# Ripple suppression by sample rotation: coefficients from growth data

## Statement

During sputter depth profiling, assume that the height $h$ about the mean receding surface obeys

$$h_t=\nu_x h_{xx}+\nu_y h_{yy}-K\nabla^4h,$$

with axes fixed to the beam and constants $K>0$, $\nu_x<0$, $\nu_x<\nu_y$. Put $m=-\nu_x$ and $\bar\nu=(\nu_x+\nu_y)/2$. At rest, the fastest ripple has amplitude growth rate and wavelength

$$\gamma_0=\frac{m^2}{4K},\qquad \lambda_0=2\pi\sqrt{\frac{2K}{m}}.\tag{1}$$

Over whole half turns, uniform sample rotation replaces both $\nu_x$ and $\nu_y$ by $\bar\nu$. If $\bar\nu\ge0$, every ripple decays. Otherwise the fastest has

$$\gamma_1=\frac{(\nu_x+\nu_y)^2}{16K},\qquad \lambda_1=2\pi\sqrt{\frac{2K}{|\bar\nu|}}.\tag{2}$$

In that case, with $q_0=2\pi/\lambda_0$ and $s=\sqrt{\gamma_1/\gamma_0}$,

$$K=\frac{\gamma_0}{q_0^4},\quad m=\frac{2\gamma_0}{q_0^2},\quad \nu_y=m(1-2s),\quad \lambda_1=\frac{\lambda_0}{\sqrt s}.\tag{3}$$

## Data and inferred values

These readings, made for the exercise, represent the fastest ripple on GaAs under oblique 3 keV O₂⁺ bombardment. The rotation period is 10 s, so the rotating run spans whole half turns.

| Sample | Duration $t$ (s) | Initial amplitude $A_i$ (nm) | Final amplitude $A_f$ (nm) | Wavelength (nm) |
|---|---|---|---|---|
| At rest | 600 | 0.20 | 1.5 | 60 ± 3 |
| Rotating | 3000 | 0.20 | 0.55 | 110 ± 5 |

Each amplitude has relative standard error $\epsilon$ = 10%. Errors are independent, and times are taken as error-free.

From $\gamma=\ln(A_f/A_i)/t$, the rates are $\gamma_0$ = 0.00336 s⁻¹ and $\gamma_1$ = 3.37 × 10⁻⁴ s⁻¹. Rotation slows growth by the factor 10.0 ± 1.6. Equation (3) gives the model's coefficients:

- $K$ = 28 ± 6 nm⁴/s
- $\nu_x$ = -0.61 ± 0.07 nm²/s
- $\nu_y$ = 0.22 ± 0.05 nm²/s

Thus $0<\nu_y<m$: the $y$ direction smooths, but too weakly for rotation to stop growth. The predicted $\lambda_1$ = 107 ± 7 nm agrees within its error with the rotating wavelength reading, which the inversion did not use.

## Proof

A Fourier mode of wavenumber $q$ at angle $\theta$ to $x$ grows at the rate

$$\gamma=-q^2(\bar\nu+D\cos2\theta)-Kq^4,\qquad D=\frac{\nu_x-\nu_y}{2}<0.$$

At rest the bracket is lowest at $\theta=0$, where it equals $-m$. For any $\nu<0$,

$$-\nu q^2-Kq^4=\frac{\nu^2}{4K}-K\left(q^2+\frac{\nu}{2K}\right)^2$$

peaks at $q^2=-\nu/(2K)$. Setting $\nu=-m$ gives (1).

Under rotation at angular velocity $\Omega$, a mode fixed in the sample has angle $\theta-\Omega t$. Integrating its rate,

$$\ln\frac{A(t)}{A(0)}=-(\bar\nu q^2+Kq^4)t-\frac{Dq^2}{2\Omega}\left[\sin2\theta-\sin2(\theta-\Omega t)\right].$$

The last term vanishes after each half turn. The remainder is negative for $\bar\nu\ge0$; otherwise setting $\nu=\bar\nu$ gives (2). Between half turns the last term is at most $|D|q^2/\Omega$ in magnitude, so fast rotation means $\Omega\gg|D|q^2$. At the predicted $\lambda_1$ this bound is 0.0023.

Solving (1) yields $K$ and $m$. Dividing (2) by (1) gives $s=-\bar\nu/m$ and $\lambda_1$, and $\nu_y=2\bar\nu+m$ completes (3).

Dividing (2) by (1) compares the peaks of $\gamma=-\nu q^2-Kq^4$, plotted with $K$ = 28 nm⁴/s for $\nu=\nu_x$ = -0.61 nm²/s (at rest) and $\nu=\bar\nu$ = -0.19 nm²/s (rotating). Rotation lowers the peak by the factor 10.0 and moves it to smaller $q$, so the ripple that grew fastest at rest now decays while longer ones still grow. The vertical lines mark the wavenumbers of the two wavelength readings: the peak at rest lies on its line by construction, whereas the position of the rotating peak is a prediction.

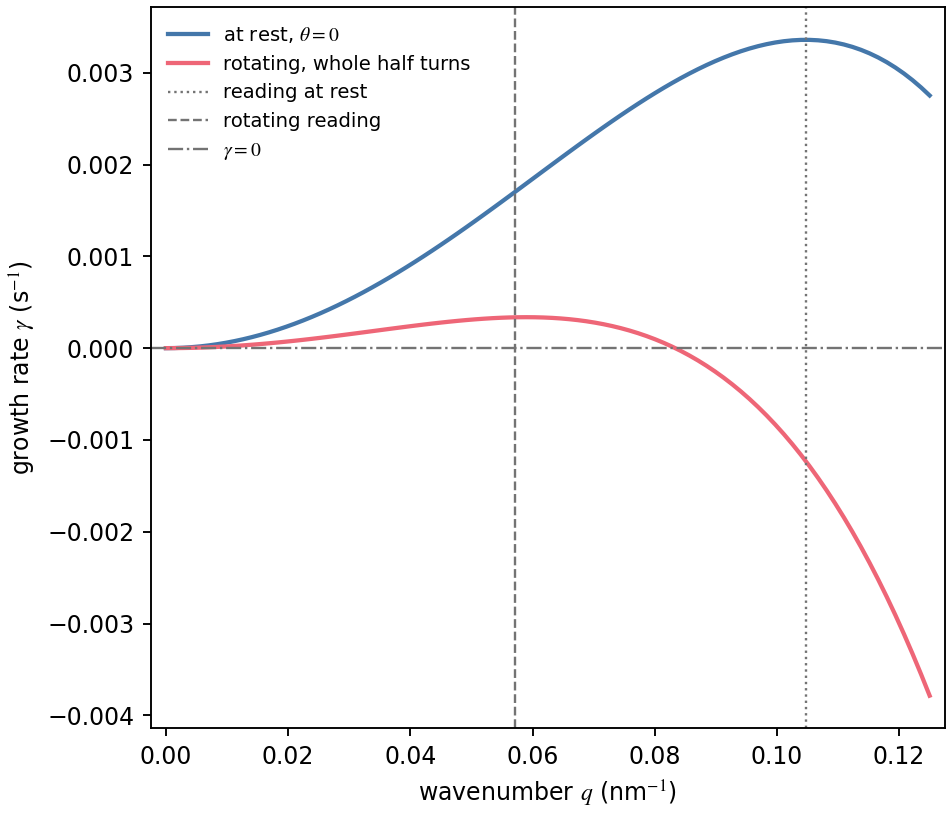

## Error propagation

Work to first order, with relative standard errors $e_\lambda$, $e_0$, $e_1$ for $\lambda_0$, $\gamma_0$, $\gamma_1$. Each rate contains two amplitudes, so its relative error is $\sqrt2\,\epsilon/\ln(A_f/A_i)$: $e_0$ = 7.0% and $e_1$ = 14%. Differentiating (3),

$$\delta\ln K=\delta\ln\gamma_0+4\,\delta\ln\lambda_0,\qquad \delta\ln m=\delta\ln\gamma_0+2\,\delta\ln\lambda_0,$$

$$\frac{\delta\nu_y}{m}=2(1-2s)\,\delta\ln\lambda_0+(1-s)\,\delta\ln\gamma_0-s\,\delta\ln\gamma_1.$$

Independent terms add in quadrature:

$$\frac{\sigma_K}{K}=\sqrt{e_0^2+16e_\lambda^2},\qquad \frac{\sigma_m}{m}=\sqrt{e_0^2+4e_\lambda^2},$$

$$\frac{\sigma_{\nu_y}}{m}=\sqrt{4(1-2s)^2e_\lambda^2+(1-s)^2e_0^2+s^2e_1^2}.$$

Likewise, $\lambda_1=\lambda_0(\gamma_0/\gamma_1)^{1/4}$ has relative error $\sqrt{e_\lambda^2+(e_0^2+e_1^2)/16}$, and $\gamma_0/\gamma_1$ has $\sqrt{e_0^2+e_1^2}$. For these data the wavelength error dominates $\sigma_K$, while it does not enter the suppression factor.